# How a coexistence line and its latent heat respond to changes

## The relation behind the predictions

Take a pure substance with two phases in equilibrium across a flat interface, at a common temperature $T$ and hydrostatic pressure $p$. Entropy $s$, volume $v$, enthalpy $h$ and chemical potential $\mu$ are per mole. The symbol $\Delta$ means liquid minus solid for melting, and gas minus liquid for boiling. Each phase has a smooth chemical potential with $d\mu=-s\,dT+v\,dp$, and coexistence requires $\Delta\mu=0$.

**Predict.** If the pressure changes by $dp$, what must the temperature do to keep both phases present?

It must keep $\Delta\mu$ at zero, so along the coexistence line

$$-\Delta s\,dT+\Delta v\,dp=0 .$$

The latent heat is $L=\Delta h$. Since $\mu=h-Ts$ and $\Delta\mu=0$, we have $L=T\Delta s$. For $\Delta v\neq0$ this gives the Clausius–Clapeyron equation,

$$\frac{dp}{dT}=\frac{L}{T\,\Delta v}. \tag{1}$$

With $L>0$, the slope has the sign of $\Delta v$.

## The reference case: a crystal that contracts on melting

Consider a model semiconductor with these assumed parameters:

- melting temperature $T_0$ = 1700 K at pressure $p_0$ = 0.1 MPa;
- latent heat $L_0$ = 50 kJ/mol at that point;
- molar volumes of 12 cm³/mol for the solid and 11 cm³/mol for the liquid.

Assume also that the jumps $\Delta s_0=L_0/T_0$ = 29.4 J/(mol K) and $\Delta v_0$ = −1.0 cm³/mol are independent of temperature and pressure. All melting results below belong to this model. With the added pressure $q=p-p_0$, integration of $d\mu$ gives

$$\Delta\mu=-\Delta s_0\,(T-T_0)+\Delta v_0\,q .$$

Setting $\Delta\mu=0$ gives the melting temperature $T_m$:

$$T_m-T_0=\frac{T_0\,\Delta v_0}{L_0}\,q. \tag{2}$$

The melting line is straight, with $dp/dT$ = −29.4 MPa/K. Each of the first four changes starts from this reference case.

## Change 1: raise the pressure

**Predict.** Solid and melt coexist at $T_0$. You add $q$ = 100 MPa at fixed temperature. Which phase grows, and where does the melting point go?

**Reason.** Pressure raises the chemical potential of each phase at a rate equal to its molar volume. The solid has the larger volume, so its chemical potential rises above that of the liquid, and it melts. Cooling favours the phase of lower entropy, so cooling restores the balance.

**Calculate.** At $T_0$ the imbalance is $\Delta\mu=\Delta v_0q$ = −100 J/mol. By (2), the melting point shifts by −3.40 K.

## Change 2: double the latent heat

**Predict.** Double $L_0$ while keeping $T_0$ and the volumes. Does the same added pressure move the melting point more or less?

**Reason.** The pressure creates the same imbalance as before. The entropy jump has doubled, so each kelvin of cooling removes twice as much of it. The shift keeps its sign and halves.

**Calculate.** The slope becomes −58.8 MPa/K and the shift −1.70 K. A steeper line in the $p$ against $T$ plane means a melting point that is less sensitive to pressure.

## Change 3: let the crystal expand on melting

**Predict.** Replace the liquid volume by an assumed 14 cm³/mol. What are the sign and size of the shift?

**Reason.** The volume jump is now 2.0 cm³/mol, which is $-2$ times its reference value. Pressure favours the solid, so the melting point rises, by twice as much as it fell in Change 1.

**Calculate.** The slope is 14.7 MPa/K, and the added 100 MPa raises the melting point by 6.80 K.

## Change 4: let pressure close the volume gap

Suppose that the solid loses volume under pressure faster than the liquid, so that $\Delta v=\Delta v_0+kq$. Assume a constant $k$ = 0.2 cm³/(mol GPa) over the whole pressure range considered.

**Predict.** Does the melting point fall more or less than before? Does the latent heat vanish when $\Delta v$ reaches zero?

**Reason.** Each further step of pressure acts on a smaller volume difference, so the fall slows and stops at $\Delta v=0$. The new term in $\Delta\mu$ is $kq^2/2$. It contains no temperature, so the entropy jump stays $\Delta s_0$ and the latent heat survives.

**Calculate.** The condition $\Delta\mu=0$ now gives

$$T_m-T_0=\frac{\Delta v_0\,q+kq^2/2}{\Delta s_0}. \tag{3}$$

At 100 MPa the shift is −3.37 K, smaller in size than in Change 1 by the fraction $kq/(2|\Delta v_0|)$ = 1.0 %. The volume jump vanishes at $q_*=-\Delta v_0/k$ = 5.0 GPa. There $T_m$ has its minimum, 1615 K, and $L=T_m\Delta s_0$ = 47.5 kJ/mol.

As $q\to q_*$, the slope $dp/dT$ diverges while the product $T\,\Delta v\,dp/dT$ stays nonzero. A vanishing volume jump therefore does not by itself force $L$ to vanish.

## Change 5: approach a critical point

Now apply (1) to a liquid–gas line ending at a critical temperature $T_c$, and define $t=(T-T_c)/T_c$. Take two premises for $t\to0^-$: the volume jump behaves as $\Delta v\simeq B|t|^\beta$ with $B>0$ and $\beta>0$, and $dp/dT$ tends to a finite, nonzero value $\sigma_c$. Here $\simeq$ means that the ratio of the two sides tends to one.

**Predict.** What happens to $L$ when the distance from $T_c$ is cut to a quarter?

**Reason.** This time the slope cannot compensate for the shrinking volume jump. Equation (1) gives

$$L=T\,\Delta v\,\frac{dp}{dT}\simeq T_c\,\sigma_c\,B\,|t|^\beta. \tag{4}$$

The latent heat vanishes with the same exponent as $\Delta v$. Quartering $|t|$ multiplies it by a factor that tends to $4^{-\beta}$.

**Calculate.** Take a model liquefied process gas obeying the van der Waals equation, with assumed $T_c$ = 300 K and critical pressure $p_c$ = 5 MPa. Its critical volume is $v_c=3RT_c/(8p_c)$, with $R$ the gas constant. In the variables $P=p/p_c$ and $V=v/v_c$,

$$P=\frac{8(1+t)}{3V-1}-\frac{3}{V^2}.$$

Put $V=1+w$ and count $w$ as of order $|t|^{1/2}$. Expansion gives

$$P=1+4t-6tw-\tfrac32w^3+O(t^2).$$

Since $d\mu=v\,dp$ on an isotherm, equal chemical potentials require $\int V\,dP=0$ between the liquid volume $V_l$ and the gas volume $V_g$. Integration by parts turns this into the equal-area rule for the coexistence pressure $P_0$:

$$P(V_l)=P(V_g)=P_0,\qquad \int_{V_l}^{V_g}P\,dV=P_0\,(V_g-V_l). \tag{5}$$

The $w$-dependent terms kept in the expansion are odd. To this order (5) is therefore met by $P_0=1+4t$ and the outer roots of $6tw+\tfrac32w^3=0$, namely $w=\pm2|t|^{1/2}$. Hence $\beta=1/2$, $B=4v_c$ and $\sigma_c=4p_c/T_c$, and (4) becomes

$$L\simeq16\,p_cv_c\,|t|^{1/2}=6RT_c\,|t|^{1/2}. \tag{6}$$

The prediction is that quartering $|t|$ halves $L$.

For a check that does not use (1), integrate the Maxwell relation $(\partial s/\partial v)_T=(\partial p/\partial T)_v=R/(v-v_c/3)$ from liquid to gas:

$$L=RT\,\ln\frac{3V_g-1}{3V_l-1}. \tag{7}$$

The last column below uses (7), with the volumes found by solving (5) numerically for the full equation of state.

| Distance $-t$ | $T$ (K) | $L$ from (6) (J/mol) | $L$ from (7) (J/mol) |
|---|---|---|---|
| 0.04 | 288.00 | 2993 | 2938 |
| 0.01 | 297.00 | 1497 | 1490 |
| 0.0025 | 299.25 | 748.3 | 747.4 |

Successive entries of that column have the ratios 0.507 and 0.502, approaching the predicted $1/2$.

The plot below shows $L$ from (6) and from (7) against the distance $-t$, for $T_c$ = 300 K. The two curves merge as they fall toward zero at the critical point, following the square-root law. Farther from $T_c$ the leading order overestimates the latent heat, by 1.9 % at $-t$ = 0.04 and by more as the distance grows.

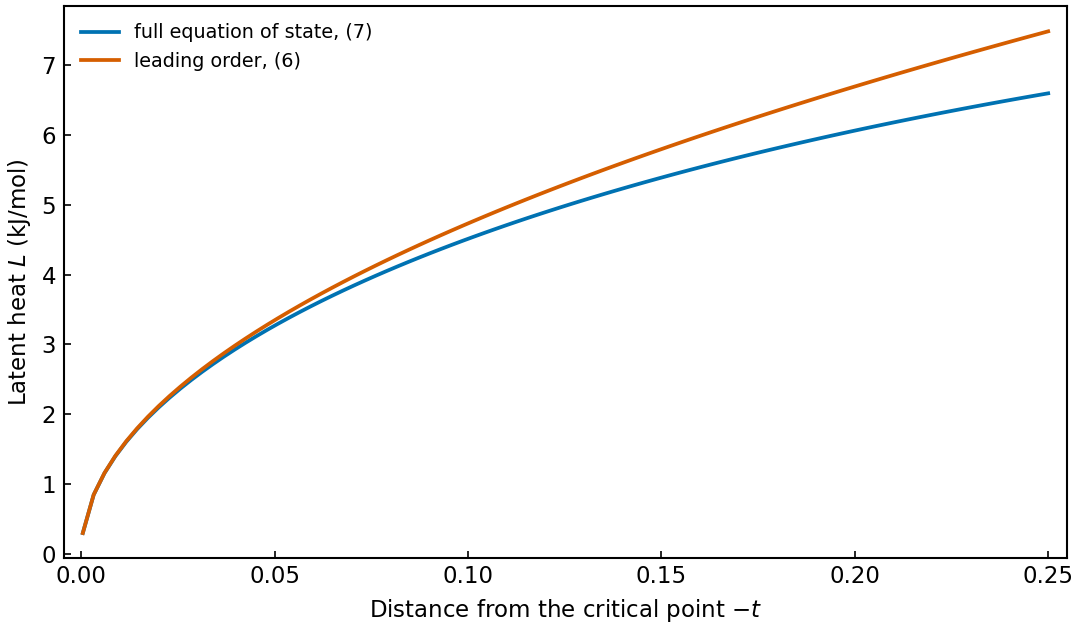

## Change 6: double the critical pressure

**Predict.** Double $p_c$ while keeping $T_c$ and $T$. The boiling line becomes twice as steep. Does $L$ double?

**Reason.** Because $v_c=3RT_c/(8p_c)$, all coexisting volumes halve. The two factors cancel in $L=T\,\Delta v\,dp/dT$, and the latent heat is unchanged.

**Calculate.** The limiting slope $\sigma_c$ rises from 66.7 to 133 kPa/K. At $|t|$ = 0.01, the leading-order volume jump $4v_c|t|^{1/2}$ falls from 74.8 to 37.4 cm³/mol. In both cases (4) gives $L$ = 1497 J/mol. The cancellation also holds for the full equation of state, since neither the reduced conditions (5) nor the latent heat (7) contains $p_c$.